# Geminate recombination of a neutral pair and the Noyes cage effect

## 1. Premises

Two particles A and B are created together at time $t=0$, a distance $r_0$ apart. Their reaction with each other is called geminate recombination. We seek the probability $W(t)$ that it has occurred by time $t$, the rate $w=dW/dt$, and the final yield $W_\infty$.

1. The medium is three-dimensional, unbounded, homogeneous and isotropic. The pair is isolated: it has no other reaction partners and no other decay channel.
2. The particles perform independent Brownian motions without memory, with constant diffusion coefficients $D_A$ and $D_B$.
3. No force acts at separations $r$ above the contact distance $R$. Separations below $R$ are excluded, so $r_0\ge R$.
4. Reaction is irreversible and occurs at contact. Its probability per unit time is $k_a$ times the probability density of the separation vector at $r=R$. The intrinsic rate constant $k_a$ has the dimension volume/time and does not depend on time, orientation or internal state. A pair that does not react is reflected.

These premises fix the range of validity of all that follows. A "contact pair" means the limit $r_0\to R$ from above, taken at finite $k_a$.

## 2. The boundary-value problem

**Relative motion.** In a time $t$ each Cartesian coordinate of a free particle acquires a Gaussian displacement of variance $2D_At$ or $2D_Bt$. Variances of independent displacements add, so the separation vector diffuses with

$$D=D_A+D_B .$$

By isotropy, $W$ does not depend on the initial direction of this vector, and we may average over that direction. The probability density $p(r,t)$ per unit volume is then spherically symmetric and obeys

$$\frac{\partial p}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial p}{\partial r}\right),\qquad p(r,0)=\frac{\delta(r-r_0)}{4\pi r_0^2},\tag{1}$$

with $p\to0$ as $r\to\infty$.

**Contact condition.** The survival probability is $1-W=\int_R^\infty 4\pi r^2p\,dr$. Integrate (1) over the same region. The right side leaves a surface term at $R$, so $w=4\pi R^2D\,\partial_rp|_R$. Premise 4 gives a second expression for $w$. Equating the two yields the radiation boundary condition:

$$w(t)=4\pi R^2D\left.\frac{\partial p}{\partial r}\right|_{R}=k_a\,p(R,t).\tag{2}$$

For $k_a=0$ the sphere reflects. For $k_a\to\infty$ a finite flux requires $p(R,t)=0$, and the sphere absorbs.

**Rate constants.** To identify the natural combinations of parameters, consider a stationary concentration $c(r)$ of B around one A, with $c\to c_\infty$ far away. The stationary solutions of the diffusion equation are $c=c_\infty(1-\lambda/r)$, with a constant length $\lambda$. Condition (2) requires $4\pi D\lambda=k_a(1-\lambda/R)$, so $\lambda=\varphi R$ with $\varphi$ defined below. The inward flux is $4\pi D\lambda c_\infty=k_{\rm ss}c_\infty$, where

$$k_D=4\pi RD,\qquad \varphi=\frac{k_a}{k_a+k_D},\qquad k_{\rm ss}=k_D\varphi=\frac{k_ak_D}{k_a+k_D}.\tag{3}$$

Thus $k_{\rm ss}$ is the steady-state rate constant, and $k_D$ is its diffusion-controlled limit for $k_a\to\infty$.

## 3. Solution by Laplace transform

**Reduction to a half-line.** Put $u=rp$, $x=r-R$ and $x_0=r_0-R$. The radial Laplacian of $p$ equals $r^{-1}\partial_r^2(rp)$, so $u$ obeys a one-dimensional diffusion equation. At contact $\partial_rp=\partial_xu/R-u/R^2$, and (2) becomes $k_D(\partial_xu-u/R)=k_au/R$. Hence

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=\frac{\delta(x-x_0)}{4\pi r_0},\qquad \left.\frac{\partial u}{\partial x}\right|_{0}=h\,u(0,t),\tag{4}$$

with the inverse length

$$h=\frac{k_a+k_D}{k_DR}=\frac{1}{(1-\varphi)R}.$$

**Transform.** Define $\hat u(x,s)=\int_0^\infty e^{-st}u\,dt$ for $s>0$, and $q=\sqrt{s/D}$. Then

$$s\hat u-D\hat u''=\frac{\delta(x-x_0)}{4\pi r_0}.$$

Away from $x_0$ the solutions are $e^{\pm qx}$. At $x_0$ the function $\hat u$ is continuous, and integration across the delta function shows that its slope jumps by $-1/(4\pi r_0D)$. The function $e^{-q|x-x_0|}$ has a slope jump of $-2q$, which fixes its coefficient. To it we may add the homogeneous solution that decays at infinity:

$$\hat u=\frac{1}{8\pi r_0Dq}\left[e^{-q|x-x_0|}+\rho\,e^{-q(x+x_0)}\right].\tag{5}$$

The boundary condition in (4) gives $q(1-\rho)=h(1+\rho)$. Therefore

$$\rho=\frac{q-h}{q+h},\qquad \hat u(0,s)=\frac{e^{-qx_0}}{4\pi r_0D\,(q+h)}.$$

**Rate.** By (2), $\hat w=k_a\hat u(0,s)/R$. Insert $4\pi RD=k_D$ and $k_a/k_D=\varphi hR$:

$$\hat w(s)=\frac{R}{r_0}\,\varphi\,\frac{h}{q+h}\,e^{-qx_0}.\tag{6}$$

## 4. Final yield and escape

Since $w\ge0$, monotone convergence gives $W_\infty=\int_0^\infty w\,dt=\lim_{s\to0}\hat w$. Setting $q=0$ in (6),

$$\boxed{W_\infty=\frac{R}{r_0}\,\frac{k_a}{k_a+k_D}}\tag{7}$$

The pair escapes, that is, never recombines, with probability $1-W_\infty$. A contact pair therefore recombines with probability $\varphi$ and escapes with probability

$$\boxed{P_{\rm esc}=1-\varphi=\frac{k_D}{k_a+k_D}}\tag{8}$$

Comparison with (3) gives $k_{\rm ss}=k_aP_{\rm esc}$. The steady-state rate constant is the intrinsic one multiplied by the escape probability of a contact pair.

## 5. Time dependence

Because $W(0)=0$, we have $\hat W=\hat w/s$. Two steps invert this transform.

**A transform pair.** With $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-v^2}dv$, consider $E(L,t)=\operatorname{erfc}(L/\sqrt{4Dt})$ for $L\ge0$. Differentiation gives

$$\frac{\partial E}{\partial t}=\frac{L\,e^{-L^2/4Dt}}{\sqrt{4\pi Dt^3}}=D\frac{\partial^2E}{\partial L^2}.$$

Also $E(0,t)=1$, and $E\to0$ as $t\to0$ for $L>0$. Its transform is thus the bounded solution of $D\hat E''=s\hat E$ with $\hat E(0,s)=1/s$:

$$\int_0^\infty e^{-st}\operatorname{erfc}\frac{L}{\sqrt{4Dt}}\,dt=\frac{e^{-qL}}{s}.\tag{9}$$

**A superposition.** Write $h/(q+h)=\int_0^\infty he^{-h\xi}e^{-q\xi}\,d\xi$. Then $\hat W$ is a superposition of the transforms (9) with $L=x_0+\xi$. All integrands are positive, so the integrals over $t$ and $\xi$ may be interchanged:

$$W(t)=W_\infty\int_0^\infty he^{-h\xi}\operatorname{erfc}\frac{x_0+\xi}{\sqrt{4Dt}}\,d\xi .\tag{10}$$

**Closed form.** Introduce the dimensionless variables

$$z=\frac{x_0}{\sqrt{4Dt}},\qquad y=h\sqrt{Dt},$$

for which $2zy=hx_0$. Integration by parts in (10) gives

$$\frac{W}{W_\infty}=\operatorname{erfc}z-\frac{1}{\sqrt{\pi Dt}}\int_0^\infty\exp\left[-h\xi-\frac{(x_0+\xi)^2}{4Dt}\right]d\xi .$$

Complete the square:

$$h\xi+\frac{(x_0+\xi)^2}{4Dt}=\left(z+y+\frac{\xi}{\sqrt{4Dt}}\right)^2-2zy-y^2 .$$

The remaining integral is again a complementary error function, and

$$\boxed{W(t)=\frac{R}{r_0}\,\frac{k_a}{k_a+k_D}\left[\operatorname{erfc}z-e^{2zy+y^2}\operatorname{erfc}(z+y)\right]}\tag{11}$$

**Absorbing sphere.** Let $k_a\to\infty$ at fixed $r_0>R$, so that $\varphi\to1$ and $h\to\infty$. Substitute $v=h\xi$ in (10). The integrand is bounded by $e^{-v}$ and tends to $e^{-v}\operatorname{erfc}z$. Dominated convergence gives

$$\boxed{W_{\rm abs}(t)=\frac{R}{r_0}\operatorname{erfc}\frac{r_0-R}{\sqrt{4Dt}}}\tag{12}$$

The motion before the first contact does not depend on $k_a$. Hence (12) is also the probability, for any $k_a$, that the partners have met by time $t$. They meet at some time with probability $R/r_0$, independent of $D$. The yield (7) is thus the probability of reaching contact times the probability $\varphi$ of reacting from there. Since erfc decreases, (10) also implies $W\le\varphi W_{\rm abs}$.

**Contact pair.** For $x_0=0$ we have $z=0$, and (11) reduces to

$$W_c(t)=\varphi\left[1-e^{t/\tau}\operatorname{erfc}\sqrt{t/\tau}\right],\qquad \tau=\frac{1}{h^2D}=\frac{R^2}{D}P_{\rm esc}^2 .\tag{13}$$

The normalised curve $W_c/\varphi$ depends on the parameters through the single time $\tau$.

## 6. The rate and its long-time tail

Differentiate (11), using $\dot z=-z/2t$, $\dot y=y/2t$ and the constancy of $zy$. The two terms proportional to $ze^{-z^2}$ cancel, leaving

$$w(t)=W_\infty\,\frac{y}{t}\left[\frac{e^{-z^2}}{\sqrt\pi}-y\,e^{2zy+y^2}\operatorname{erfc}(z+y)\right].\tag{14}$$

For the absorbing sphere, (12) gives

$$w_{\rm abs}(t)=\frac{R}{r_0}\,\frac{x_0}{\sqrt{4\pi Dt^3}}\,e^{-x_0^2/4Dt}.$$

Its logarithmic derivative is $-3/(2t)+x_0^2/(4Dt^2)$. The rate therefore peaks at $t=x_0^2/(6D)$, and at long times it falls as $t^{-3/2}$.

**Tail for finite $k_a$.** Differentiate (10) under the integral. With $L=x_0+\xi$, and angle brackets for the average with weight $he^{-h\xi}$,

$$w(t)=\frac{W_\infty}{\sqrt{4\pi Dt^3}}\left\langle L\,e^{-L^2/4Dt}\right\rangle .\tag{15}$$

From $\langle\xi^n\rangle=n!/h^n$ we obtain

$$\ell\equiv\langle L\rangle=x_0+\frac1h,\qquad \langle L^3\rangle=x_0^3+\frac{3x_0^2}{h}+\frac{6x_0}{h^2}+\frac{6}{h^3}.$$

Apply $1-v\le e^{-v}\le1$, valid for $v\ge0$, to the exponential in (15):

$$1-\frac{t_*}{t}\le\frac{w}{w_{\rm tail}}\le1,\qquad w_{\rm tail}=\frac{W_\infty\,\ell}{\sqrt{4\pi Dt^3}},\qquad t_*=\frac{\langle L^3\rangle}{4D\ell}.\tag{16}$$

So for every $k_a>0$ the rate approaches a $t^{-3/2}$ law, and it lies below that law by a fraction of at most $t_*/t$.

**Meaning of the amplitude.** Since $1/h=(1-\varphi)R$, we have $\ell=r_0-\varphi R=r_0(1-W_\infty)$. With $W_\infty r_0=\varphi R$ and (3),

$$\boxed{w_{\rm tail}=\frac{k_{\rm ss}\,(1-W_\infty)}{(4\pi Dt)^{3/2}}}\tag{17}$$

The factor $(4\pi Dt)^{-3/2}$ is the central density of a freely spreading Gaussian in three dimensions. The late rate is this density, times the probability that the pair escapes, times the steady-state rate constant.

**Approach to the yield.** Integrate (16) from $t$ to infinity:

$$\frac{\ell}{\sqrt{\pi Dt}}\left(1-\frac{t_*}{3t}\right)\le\frac{W_\infty-W(t)}{W_\infty}\le\frac{\ell}{\sqrt{\pi Dt}}.\tag{18}$$

The yield is approached as $t^{-1/2}$. Moreover $tw$ falls as $t^{-1/2}$, so $\int_0^\infty tw\,dt$ diverges: the pairs that do recombine have no finite mean recombination time. We characterise them by the median time $t_{1/2}$, defined by $W(t_{1/2})=W_\infty/2$.

## 7. The Noyes cage effect

The cage effect is the enhancement of geminate recombination by a medium that slows the separation of the partners and lets them meet repeatedly. To resolve $\varphi$ into such meetings, choose any radius $b>R$ and call the shell $R\le r<b$ the cage. An encounter begins at contact. It ends either in reaction or at the first arrival at $r=b$.

**One encounter.** Start a pair at contact and remove it when it reaches $b$, so that $p(b,t)=0$. Define $G(r)=\int_0^\infty p\,dt$. For $R<r<b$ the density vanishes both initially and as $t\to\infty$. Integration of the diffusion equation over time then gives $\nabla^2G=0$, so

$$G=C\left(\frac1r-\frac1b\right),$$

with a constant $C$. The probability of reaction is $k_aG(R)=k_aC(b-R)/(Rb)$. The probability of leaving is $-4\pi b^2DG'(b)=4\pi DC$. The two add to one, which fixes $C$. The reaction probability per encounter is

$$a=\frac{k_a}{k_a+k_b},\qquad k_b=\frac{k_D\,b}{b-R}.\tag{19}$$

**Return.** By (12), a pair at separation $b$ comes back to contact with probability

$$\beta=\frac Rb ,$$

so that $k_b(1-\beta)=k_D$.

**Sum over encounters.** The motion has no memory, so each return starts a statistically identical encounter. A contact pair has at least $n+1$ encounters if it leaves the cage and returns $n$ times, which has probability $[(1-a)\beta]^n$. Summing these probabilities gives the mean number of encounters:

$$N=\sum_{n=0}^\infty[(1-a)\beta]^n=\frac{1}{1-(1-a)\beta}=\frac{k_a+k_b}{k_a+k_D}.\tag{20}$$

The last form uses $1-a=k_b/(k_a+k_b)$. Reaction in encounter $n+1$ has probability $a[(1-a)\beta]^n$, and these events exclude one another. The total recombination probability is the Noyes sum

$$\frac{a}{1-(1-a)\beta}=aN=\frac{k_a}{k_a+k_D}=\varphi ,\tag{21}$$

in agreement with (7) at $r_0=R$.

**Consequences.**

- Primary recombination, in the first encounter, has probability $a$. Secondary recombination, after at least one exit from the cage, has probability $\varphi-a=(1-a)\beta\varphi$. Re-encounters multiply the primary yield by $N$.
- This division depends on the chosen $b$, but the total does not. As $b\to R$, $a\to0$ and $N\to\infty$ with $aN=\varphi$ fixed.
- For a contact pair the odds of recombination against escape are $\varphi/(1-\varphi)=k_a/(4\pi RD)$. At fixed $k_a$ and $R$, slower diffusion raises the yield, and $P_{\rm esc}\to0$ as $D\to0$.
- For $r_0>R$ the yield stays below $R/r_0$ however small $D$ is, because a fraction $1-R/r_0$ of the pairs never meets.

## 8. Numerical illustration: a neutral Frenkel pair

Take a vacancy and a self-interstitial, both uncharged, created together in a model semiconductor crystal and annealed at constant temperature. Recombination restores the lattice site. The pair is taken to obey premises 1–4. All parameters are assumed, and the results belong to this model:

- contact distance $R$ = 0.5 nm;
- initial separation $r_0$ = 1.5 nm;
- relative diffusion coefficient $D$ = 1 nm²/s;
- intrinsic rate constant $k_a$ = 10 nm³/s;
- cage radius $b$ = 1 nm.

**Yields.** Equation (3) gives $k_D$ = 6.28 nm³/s, $\varphi$ = 0.614 and $k_{\rm ss}$ = 3.86 nm³/s. The partners meet with probability $R/r_0$ = 0.333. By (7) the final yield is $W_\infty$ = 0.205, so a fraction 0.795 of the pairs survives as separated defects.

**Cage.** A pair born at contact escapes with probability 0.386. For the chosen cage, $k_b$ = 12.6 nm³/s and $\beta$ = 0.50, and the mean number of encounters is $N$ = 1.39. Primary recombination contributes 0.443 to $\varphi$ and secondary recombination 0.171. With $D$ ten times smaller and the same $k_a$, the escape probability of a contact pair drops to 0.0591.

**Time scales.** The lengths are $1/h$ = 0.193 nm and $\ell$ = 1.19 nm. The times are $\tau$ = 0.0372 s and $t_*$ = 0.387 s. Solving (11) for the median gives $t_{1/2}$ = 1.54 s. For a contact pair, (13) gives 0.0220 s.

The table lists $W$ from (10), $W_{\rm abs}$ from (12), $W_c$ from (10) with $r_0=R$, and the rate from (15) relative to its tail. All columns but $W_c$ refer to the assumed $r_0$.

| $t$ (s) | $W$ | $W_{\rm abs}$ | $W_c$ | $w/w_{\rm tail}$ |
|---|---|---|---|---|
| 0.1 | 0.00237 | 0.00845 | 0.430 | 0.0366 |
| 1 | 0.0826 | 0.160 | 0.548 | 0.687 |
| 10 | 0.162 | 0.274 | 0.593 | 0.962 |
| 100 | 0.191 | 0.315 | 0.607 | 0.996 |

At 100 s the rate lies within one percent of the $t^{-3/2}$ law (17). At that time 6.722 % of the eventual recombinations are still to come, against the upper bound of 6.730 % from (18).

The plot below shows $W_c$, $W_{\rm abs}$ and $W$ on a logarithmic time axis for $R$ = 0.5 nm and $D$ = 1 nm²/s, with $k_a$ = 10 nm³/s for $W_c$ and $W$. The contact pair reaches half of its yield $\varphi$ = 0.614 after only 0.0220 s, whereas a pair born at $r_0$ = 1.5 nm must first diffuse to contact and needs 1.54 s to reach half of $W_\infty$ = 0.205. The absorbing sphere, with the same $r_0$, counts every first meeting as a reaction, so its curve lies above $W$ and rises towards $R/r_0$ = 0.333.

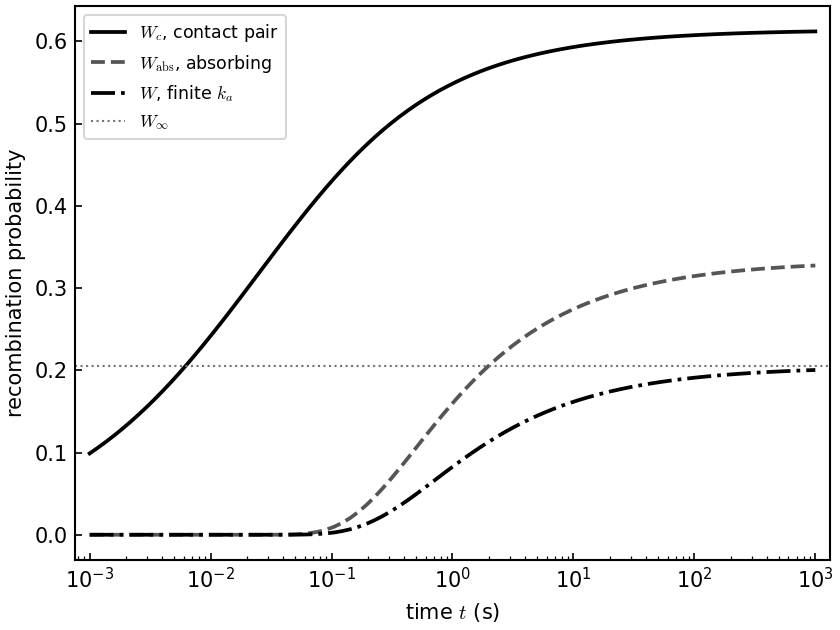

